# Steady mixed-oxide growth on SiGe with a stationary Ge-rich layer

An oxide whose cations contain a smaller fraction of Ge than the alloy surface leaves Ge behind, and the rejected Ge piles up in the alloy ahead of the oxidation front. This page derives the state in which that pile-up travels with the front without changing shape. It then finds the condition for this state to exist and shows how the state is reached from a uniform alloy.

## 1. Conventions and premises

The alloy is $\mathrm{Si}_{1-x}\mathrm{Ge}_x$, so $x$ is the Ge fraction of its atoms. The oxide is $\mathrm{Si}_{1-y}\mathrm{Ge}_y\mathrm{O}_2$, so $y$ is the Ge fraction of its cations, with oxygen left out of the count. Unless an average is named, $y(t)$ refers to the oxide being formed at time $t$.

The coordinate $Z$ is fixed in the alloy lattice, starts at the original surface and points into the alloy. The coordinate $z$ has the same direction and is measured from the moving oxide–alloy interface. Fluxes count as positive when they point into the alloy. A prime denotes $\partial/\partial z$.

| Symbol | Meaning |
|---|---|
| $x_0$ | Ge fraction of the bulk alloy |
| $x_s$ | Ge fraction on the alloy side of the interface, $x(z=0)$ |
| $k$ | partition coefficient, $y/x_s$ |
| $v$ | speed at which the interface advances into the alloy |
| $D$ | Si–Ge interdiffusion coefficient in the alloy |
| $N$ | number of atoms per unit volume of alloy |
| $\beta$ | volume of oxide formed per volume of alloy consumed |
| $\Gamma$ | excess Ge, expressed as a thickness of pure Ge |

The model rests on seven premises.

- **P1, geometry.** The interface is planar and sharp. The alloy fills the half-space $z>0$, and its composition is a continuous field that depends on depth and time.
- **P2, lattice.** The density $N$ is independent of composition. Si and Ge exchange sites one for one, so the lattice stays at rest and the two diffusive fluxes are equal and opposite.
- **P3, diffusion.** Ge moves relative to the lattice by Fick's law with a constant $D>0$.
- **P4, front speed.** The interface advances at a constant speed $v>0$, which is a parameter of the model.
- **P5, oxide.** New oxide forms at the interface, and every atom removed from the alloy becomes a cation of that oxide. The interface stores no atoms. Cations in the oxide do not interdiffuse, evaporate or return to the alloy. The volume ratio $\beta$ is constant.
- **P6, partition.** At each instant $y=kx_s$, with a constant $k$ in the range $0<k<1$.
- **P7, initial state and bulk.** At $t=0$ the alloy is uniform with $0<x_0<1$. At later times $x\to x_0$ and $x'\to0$ as $z\to\infty$, fast enough for $x-x_0$ to be integrable.

Because $x$ is an atomic fraction, we call a solution *admissible* if $0\le x\le1$ at all depths. We call it *stationary* if it is independent of time at fixed $z$.

## 2. Transport in the frame of the interface

By P2 and P3 the Ge flux relative to the lattice is $J=-ND\,\partial x/\partial Z$. No Ge is created or destroyed inside the alloy, so the continuity equation $N\,\partial x/\partial t=-\partial J/\partial Z$ holds, and

$$
\left(\frac{\partial x}{\partial t}\right)_Z=D\,\frac{\partial^2x}{\partial Z^2}. \tag{1}
$$

By P4 the interface lies at $Z=vt$, so $z=Z-vt$. Derivatives with respect to $Z$ and $z$ at fixed time are equal. A point of fixed $Z$ has $dz/dt=-v$, and the chain rule gives

$$
\left(\frac{\partial x}{\partial t}\right)_Z=\left(\frac{\partial x}{\partial t}\right)_z-v\,x'. \tag{2}
$$

From here on, time derivatives are taken at fixed $z$. Inserting (2) into (1) gives the transport equation in the moving frame:

$$
\frac{\partial x}{\partial t}=D\,x''+v\,x'. \tag{3}
$$

Since $D$ and $v$ are constant, (3) is again a continuity equation:

$$
N\,\frac{\partial x}{\partial t}=-j',\qquad j=-N\,(D\,x'+v\,x). \tag{4}
$$

Here $j$ is the Ge flux through a plane that keeps a fixed distance from the interface. The term $-NDx'$ is diffusion. The term $-Nvx$ is the Ge carried by the lattice, which in this frame streams toward the interface at speed $v$.

## 3. The balance at the interface

During a time $dt$ the front consumes a slab of alloy of thickness $v\,dt$, which holds $Nv\,dt$ atoms per unit area. By P5 all of them become cations, and by the definition of $y$ the number of Ge cations among them is $Nvy\,dt$. This Ge leaves the alloy in the direction of negative $z$. The interface stores nothing, so the flux on its alloy side must equal the flux into the oxide:

$$
j(0,t)=-Nvy. \tag{5}
$$

Inserting $j$ from (4) and dividing by $-N$ gives $Dx'(0,t)+vx_s=vy$. With $y=kx_s$ from P6 this becomes

$$
-D\,x'(0,t)=v\,(x_s-y)=v\,(1-k)\,x_s. \tag{6}
$$

The right-hand side, multiplied by $N$, is the rate at which the front meets Ge that the oxide does not take. The left-hand side, multiplied by $N$, is the rate at which diffusion carries that Ge into the alloy. For $k<1$ and $x_s>0$ the gradient at the interface is negative, so the Ge fraction rises toward the oxide.

The Si balance follows from the same argument with $x$ replaced by $1-x$ and $y$ by $1-y$:

$$
-D\,x'(0,t)+v\,(1-x_s)=v\,(1-y). \tag{7}
$$

Subtracting $v$ from both sides and rearranging returns (6), so Si conservation adds no further condition. Equations (3) and (6), together with P7, define the problem.

P5 also links $v$ to the growth of the oxide. The oxide thickness $X$ increases at the rate $dX/dt=\beta v$. Each cation binds two oxygen atoms whether it is Si or Ge, so the reaction consumes $Nv$ molecules of $\mathrm{O}_2$ per unit area and time. The speed in all the profile formulas below is the consumption speed $v$ of the alloy, which is the oxide growth rate divided by $\beta$.

## 4. The stationary solution

### Step 1: the flux is uniform

In a stationary state the left-hand side of (4) vanishes, so $j'=0$ and $j$ has the same value at all depths. We evaluate it in the bulk, where P7 gives $x=x_0$ and $x'=0$, and find $j=-Nvx_0$. Therefore

$$
D\,x'+v\,x=v\,x_0\qquad\text{for all }z\ge0. \tag{8}
$$

### Step 2: the oxide has the bulk composition

The uniform flux must also satisfy the interface balance (5). Equating $-Nvy$ with $-Nvx_0$ gives

$$
\boxed{\,y=x_0\,} \tag{9}
$$

The partition law was not used in this step. A layer of constant Ge content has to pass on to the oxide as much Ge as it receives from the bulk, whatever the value of $k$.

### Step 3: the partition law fixes the interface composition

Combining (9) with P6 gives

$$
x_s=\frac{x_0}{k}. \tag{10}
$$

Since $k<1$, the interface is richer in Ge than the bulk. The enrichment factor $1/k$ offsets the factor $k$ by which the oxide discriminates against Ge.

### Step 4: the profile

Equation (8) can be written as $(x-x_0)'=-(v/D)(x-x_0)$. Multiplying by $e^{vz/D}$ shows that $(x-x_0)\,e^{vz/D}$ has zero derivative and is therefore a constant $A$. At $z=0$, equation (10) gives $A=x_s-x_0=x_0(1/k-1)$. Hence

$$
\boxed{\,x(z)=x_0+x_0\left(\frac1k-1\right)e^{-vz/D}\,} \tag{11}
$$

The enrichment decays over the length

$$
\ell=\frac{D}{v}. \tag{12}
$$

Each step followed from the one before without a free choice, so (11) is the unique stationary solution. Substitution confirms that it meets the interface condition (6). The left-hand side is $DA/\ell=vx_0(1/k-1)$, and the right-hand side is $v(1-k)x_0/k$, which is the same quantity.

### Step 5: how Si crosses the layer

The left-hand side of (7) splits the Si supply into two parts. The lattice carries $Nv(1-x_s)$ to the interface, and diffusion through the Ge-rich layer brings $-NDx'(0)=Nv(x_s-x_0)$. Their sum is

$$
Nv\,(1-x_s)+Nv\,(x_s-x_0)=Nv\,(1-x_0), \tag{13}
$$

which is the Si flux needed by an oxide with $y=x_0$. Diffusion thus makes up for the Si that the enriched alloy lacks.

## 5. The excess Ge

We define the excess as

$$
\Gamma(t)=\int_0^\infty\left[x(z,t)-x_0\right]dz. \tag{14}
$$

The product $N\Gamma$ is the number of Ge atoms per unit area beyond those that a uniform alloy would hold. A layer of pure Ge with density $N$ and thickness $\Gamma$ contains the same number, so $\Gamma$ is called the excess Ge thickness.

We write $\Gamma_\infty$ for its stationary value. Inserting (11) and using $\int_0^\infty e^{-z/\ell}\,dz=\ell$ gives

$$
\boxed{\,\Gamma_\infty=x_0\left(\frac1k-1\right)\frac{D}{v}\,} \tag{15}
$$

The excess is the product of an amplitude $x_s-x_0$, set by $x_0$ and $k$, and a width $\ell$, set by $D$ and $v$. At fixed $x_0$, $k$ and $D$, doubling the speed halves both the width and the excess and leaves $x_s$ and $y$ unchanged.

The excess also obeys a balance that holds outside the stationary state. Integrating (4) over all $z>0$ gives $N\,d\Gamma/dt=j(0,t)-j(\infty,t)$. The first flux is $-Nvy$ by (5), and the second is $-Nvx_0$ by P7, so

$$
\frac{d\Gamma}{dt}=v\,(x_0-y). \tag{16}
$$

The layer gains Ge while the new oxide is poorer in Ge than the bulk, and it stops gaining when $y=x_0$.

## 6. The condition for existence

The profile (11) decreases monotonically from $x_0/k$ at the interface to $x_0$ in the bulk. It is positive everywhere, and its largest value is $x_s$. It is therefore admissible if and only if $x_0/k\le1$, that is,

$$
\boxed{\,k\ge x_0\,} \tag{17}
$$

Since (11) is the unique stationary solution, no admissible stationary state exists when (17) is violated. Together with P6, the range for a stationary Ge-rich layer is $x_0\le k<1$.

The balance (16) shows what goes wrong for $k<x_0$. An admissible interface has $x_s\le1$, so by P6 the Ge fraction of the oxide cannot exceed $k$. As long as the solution is admissible,

$$
\frac{d\Gamma}{dt}=v\,(x_0-kx_s)\ge v\,(x_0-k)>0. \tag{18}
$$

Even an interface of pure Ge would pass Ge to the oxide more slowly than the bulk delivers it, so the excess cannot settle.

In the limiting case $k=x_0$ the stationary interface has $x_s=1$. The first term of (13) then vanishes, and diffusion supplies all the Si that enters the oxide. Condition (17) also bounds the stationary excess, because $x_s\le1$ implies

$$
\Gamma_\infty=(x_s-x_0)\,\ell\le(1-x_0)\,\frac{D}{v}. \tag{19}
$$

## 7. The approach from a uniform alloy

To show that the stationary state is reached, we solve the time-dependent problem with the initial condition of P7. We first solve the linear equations for any $0<k<1$ and impose admissibility afterwards.

### Scaled problem

The length $\ell$ and the speed $v$ define the time $t_0=\ell/v=D/v^2$. We introduce

$$
\xi=\frac{z}{\ell},\qquad \tau=\frac{t}{t_0}=\frac{vt}{\ell},\qquad u=\frac{x-x_0}{x_0}. \tag{20}
$$

The scaled time $\tau$ is also the thickness of consumed alloy in units of $\ell$. Equations (3) and (6) become

$$
\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2}+\frac{\partial u}{\partial\xi},\qquad
-\left.\frac{\partial u}{\partial\xi}\right|_{\xi=0}=(1-k)\,(1+u_s), \tag{21}
$$

where $u_s(\tau)=u(0,\tau)$. The initial condition is $u=0$, and $u$ vanishes as $\xi\to\infty$. The scaled problem has $k$ as its single parameter.

### Laplace transform

We seek a bounded solution and define $U(\xi,p)=\int_0^\infty u\,e^{-p\tau}\,d\tau$ for $p>0$. Because $u$ starts from zero, the first equation of (21) transforms into

$$
pU=\frac{\partial^2U}{\partial\xi^2}+\frac{\partial U}{\partial\xi}.
$$

A trial solution $e^{-\lambda\xi}$ requires $\lambda^2-\lambda=p$, whose roots are $\lambda=\tfrac12\pm q$ with $q=\sqrt{p+\tfrac14}$. For $p>0$ we have $q>\tfrac12$, so the lower sign gives a solution that grows with depth and is excluded by P7. This leaves $U=B(p)\,e^{-(q+1/2)\xi}$.

The transform of the constant 1 is $1/p$, so the interface condition in (21) becomes $(q+\tfrac12)B=(1-k)(1/p+B)$. With the abbreviation $b=k-\tfrac12$, solving for $B$ gives

$$
U(\xi,p)=\frac{1-k}{p\,(q+b)}\,e^{-(q+1/2)\xi}. \tag{22}
$$

### Long-time limit of the profile

Continued to complex $p$, the function $pU$ has a branch point at $p=-\tfrac14$. For $b<0$ it also has a pole where $q=-b$, which is at $p=b^2-\tfrac14=-k(1-k)$. These singularities lie in the left half-plane, so the final-value theorem applies. At $p=0$ we have $q=\tfrac12$ and $q+b=k$, and therefore

$$
\lim_{\tau\to\infty}u(\xi,\tau)=\lim_{p\to0}pU=\left(\frac1k-1\right)e^{-\xi}. \tag{23}
$$

This is (11) in scaled form. The initially uniform alloy tends to the stationary profile at every depth.

### History of the interface

Since $u_s(0)=0$, the transform of $du_s/d\tau$ is $pU(0,p)=(1-k)/(q+b)$. We use the standard Laplace pair in which $1/(\sqrt p+b)$ is the transform of $(\pi\tau)^{-1/2}-b\,e^{b^2\tau}\operatorname{erfc}(b\sqrt\tau)$, valid for real $b$ of either sign. By the shift theorem, replacing $p$ with $p+\tfrac14$ multiplies the time function by $e^{-\tau/4}$. Thus

$$
\frac{du_s}{d\tau}=(1-k)\,g(\tau),\qquad
g(\tau)=e^{-\tau/4}\left[\frac{1}{\sqrt{\pi\tau}}-b\,e^{b^2\tau}\operatorname{erfc}\!\left(b\sqrt\tau\right)\right]. \tag{24}
$$

The oxide composition is $y=kx_0(1+u_s)$. It starts at $y/x_0=k$, and $y/x_0$ has the derivative $k(1-k)g$. The function with these two properties is

$$
\frac{y(\tau)}{x_0}=\frac12\left[1+\operatorname{erf}\frac{\sqrt\tau}{2}+(2k-1)\,e^{-k(1-k)\tau}\operatorname{erfc}\!\left(b\sqrt\tau\right)\right]. \tag{25}
$$

To verify this, first set $\tau=0$, which gives $\tfrac12[1+(2k-1)]=k$. Then differentiate, using $2k-1=2b$ and $k(1-k)=\tfrac14-b^2$. The error function contributes $\tfrac14e^{-\tau/4}/\sqrt{\pi\tau}$, and the complementary error function contributes $-b^2e^{-\tau/4}/\sqrt{\pi\tau}$. The exponential contributes $-b\,k(1-k)\,e^{-k(1-k)\tau}\operatorname{erfc}(b\sqrt\tau)$. The three terms add up to $k(1-k)g$, as required.

As $\tau\to\infty$ the error function in (25) tends to 1 and the last term tends to zero. Hence $y\to x_0$ and $x_s=y/k\to x_0/k$, in agreement with (9) and (10).

### Monotonic rise and admissibility

The function $g$ is positive for all $\tau>0$. For $b\le0$ this can be read from (24), where the first term in the bracket is positive and the second is not negative. For $b>0$ we put $w=b\sqrt\tau$ and use

$$
\operatorname{erfc}w=\frac{2}{\sqrt\pi}\int_w^\infty e^{-\sigma^2}d\sigma<\frac{2}{\sqrt\pi}\int_w^\infty\frac{\sigma}{w}\,e^{-\sigma^2}d\sigma=\frac{e^{-w^2}}{w\sqrt\pi}.
$$

This gives $b\,e^{b^2\tau}\operatorname{erfc}(b\sqrt\tau)<1/\sqrt{\pi\tau}$, so the bracket is again positive. The interface fraction $x_s$ therefore rises monotonically from $x_0$ toward $x_0/k$, without overshoot.

By the maximum principle, a bounded solution of (3) stays between the extremes of its initial and boundary values. It follows that $x_0\le x(z,t)\le x_0/k$ at all depths and times. Two cases result.

- For $k\ge x_0$ the solution is admissible throughout, and it converges to the stationary state.
- For $k<x_0$ the limit $x_0/k$ exceeds 1, so $x_s$ reaches 1 at a finite time, which is the root of $y(\tau)=k$ in (25). Beyond that time P1–P7 have no admissible solution.

The monotonic rise of $x_s=y/k$ toward $x_0/k$, which follows from (25), is plotted against $\tau$ for a bulk fraction $x_0$ = 0.6 and four assumed values of the partition coefficient $k$. For $k>x_0$ the interface fraction levels off below 1, and for $k=x_0$ it approaches pure Ge only as $\tau\to\infty$. For $k<x_0$ it crosses $x_s=1$ at a finite time, and the part of the curve above that line solves the linear equations but is not admissible.

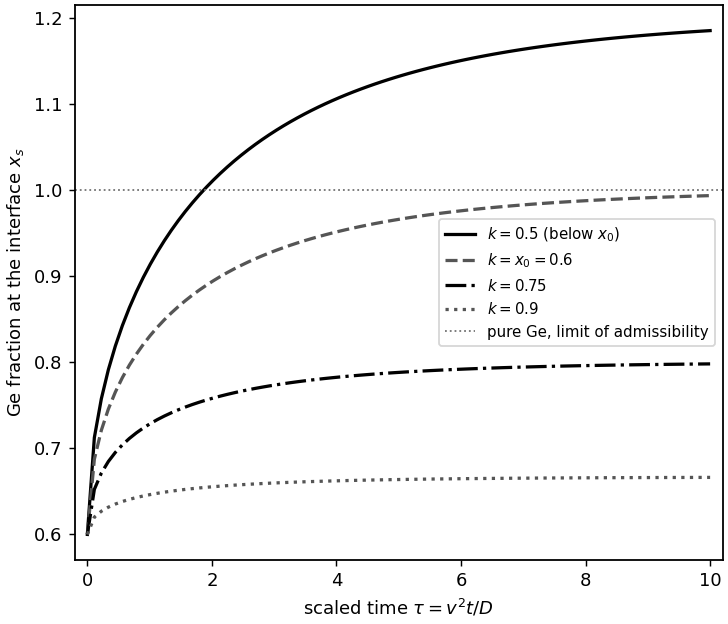

### Where the excess comes from

Integrating (16) from $\Gamma(0)=0$ gives

$$
\Gamma(\tau)=x_0\,\ell\int_0^\tau\left[1-\frac{y(\sigma)}{x_0}\right]d\sigma. \tag{26}
$$

By (22) and the identity $p=(q-\tfrac12)(q+\tfrac12)$, the Laplace transform of the integrand is

$$
\frac{1-k}{p}-\frac{k(1-k)}{p\,(q+b)}=\frac{(1-k)(q-\tfrac12)}{p\,(q+b)}=\frac{1-k}{(q+\tfrac12)(q+b)}.
$$

Its value at $p=0$ is the integral over all times and equals $(1-k)/k$. Hence $\Gamma\to x_0\ell(1/k-1)$, which reproduces (15) from the history of the oxide. The Ge stored in the stationary layer is the Ge that the early oxide did not take up.

By P5 the oxide keeps a record of this history. The oxide formed at time $t$ lies a distance $\beta vt$ below the outer oxide surface, so the Ge fraction rises from $kx_0$ at that surface toward $x_0$ deeper in the film. Dividing (26) by the consumed thickness $vt=\ell\tau$ gives the cation fraction averaged over the whole film:

$$
\bar y=x_0-\frac{\Gamma(t)}{vt}. \tag{27}
$$

The film average stays below $x_0$, and at long times its deficit falls as $\Gamma_\infty/(vt)$.

## 8. Which premises each result needs

The profile (11), the excess (15) and the transient (25) were derived under P1–P7, and they are admissible at all times for $x_0\le k<1$.

The constant speed of P4 is necessary for a stationary layer. If $v$ depended on time, (3) would still hold with $z$ measured from the interface. A stationary profile would then require $v=-Dx''/x'$ at every point with $x'\ne0$, and the right-hand side of this relation does not depend on time.

The constant $D$ of P3 is not needed for (9), (10) or (17). If $D$ is replaced by a positive, continuous function $D(x)$, the flux keeps the form given in (4), and Steps 1 to 3 of Section 4 go through unchanged. Equation (8) becomes $x'=-v(x-x_0)/D(x)$, so the profile still falls monotonically from $x_0/k$ to $x_0$. We can then use $x$ as the integration variable in (14), with $(x-x_0)\,dz=-D(x)\,dx/v$, and obtain

$$
\Gamma_\infty=\frac1v\int_{x_0}^{x_0/k}D(x)\,dx. \tag{28}
$$

Equation (15) therefore remains valid if $D$ in it is read as the mean of $D(x)$ over the compositions between $x_0$ and $x_0/k$.

## 9. Numerical illustration

Consider a model of $\mathrm{Si}_{0.4}\mathrm{Ge}_{0.6}$ oxidised in high-pressure $\mathrm{O}_2$ at 550 °C, so that $x_0$ = 0.6. Temperature and pressure enter through the parameters below. All five are assumed, and the results belong to the model and are not data for the real alloy.

| Assumed parameter | Value |
|---|---|
| Partition coefficient $k$ | 0.75 |
| Interdiffusion coefficient $D$ | 10⁻¹⁷ cm²/s |
| Front speed $v$ | 0.0005 nm/s |
| Atomic density $N$ | 5 × 10²² cm⁻³ |
| Volume ratio $\beta$ | 2 |

**Existence.** The assumed $k$ exceeds $x_0$, so (17) is satisfied and a stationary layer exists. The front consumes 1.80 nm of alloy per hour and produces 3.60 nm of oxide per hour.

**Compositions.** By (9) the stationary oxide has $y$ = 0.6. By (10) the alloy at the interface has $x_s$ = 0.80, which lies 0.20 above the bulk value.

**Width and excess.** By (12) the decay length is $\ell$ = 2 nm, and at that depth (11) gives $x$ = 0.674. By (15) the excess Ge thickness is $\Gamma_\infty$ = 0.400 nm, which is below the bound of 0.800 nm set by (19). It corresponds to $N\Gamma_\infty$ = 2.00 × 10¹⁵ Ge atoms per cm².

**Fluxes.** The oxide gains 2.50 × 10¹² cations per cm² and second, of which 1.50 × 10¹² are Ge and 1.00 × 10¹² are Si. By (13), diffusion through the Ge-rich layer supplies a fraction 0.50 of this Si.

**Approach.** The time scale is $t_0=D/v^2$ = 1.11 h. The table follows from (25), from $x_s=y/k$ and from (26).

| $\tau$ | Time (h) | Alloy consumed (nm) | $x_s$ | $y$ | $\Gamma$ (nm) |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 0.600 | 0.450 | 0 |
| 1 | 1.11 | 2 | 0.728 | 0.546 | 0.161 |
| 2 | 2.22 | 4 | 0.758 | 0.568 | 0.244 |
| 5 | 5.56 | 10 | 0.788 | 0.591 | 0.349 |
| 10 | 11.1 | 20 | 0.798 | 0.598 | 0.390 |
| $\infty$ | $\infty$ | $\infty$ | 0.800 | 0.600 | 0.400 |

The interface completes a fraction 0.95 of its rise from $x_0$ to $x_0/k$ at $\tau$ = 5.47, which is after 6.07 h. By then the front has consumed 10.9 nm of alloy and formed 21.9 nm of oxide. The oxide forming at that moment has $y$ = 0.593, while the film average from (27) is lower, at $\bar y$ = 0.567. With further oxidation both tend to the bulk value 0.6, and the Ge-rich layer moves into the alloy with an excess that tends to 0.400 nm.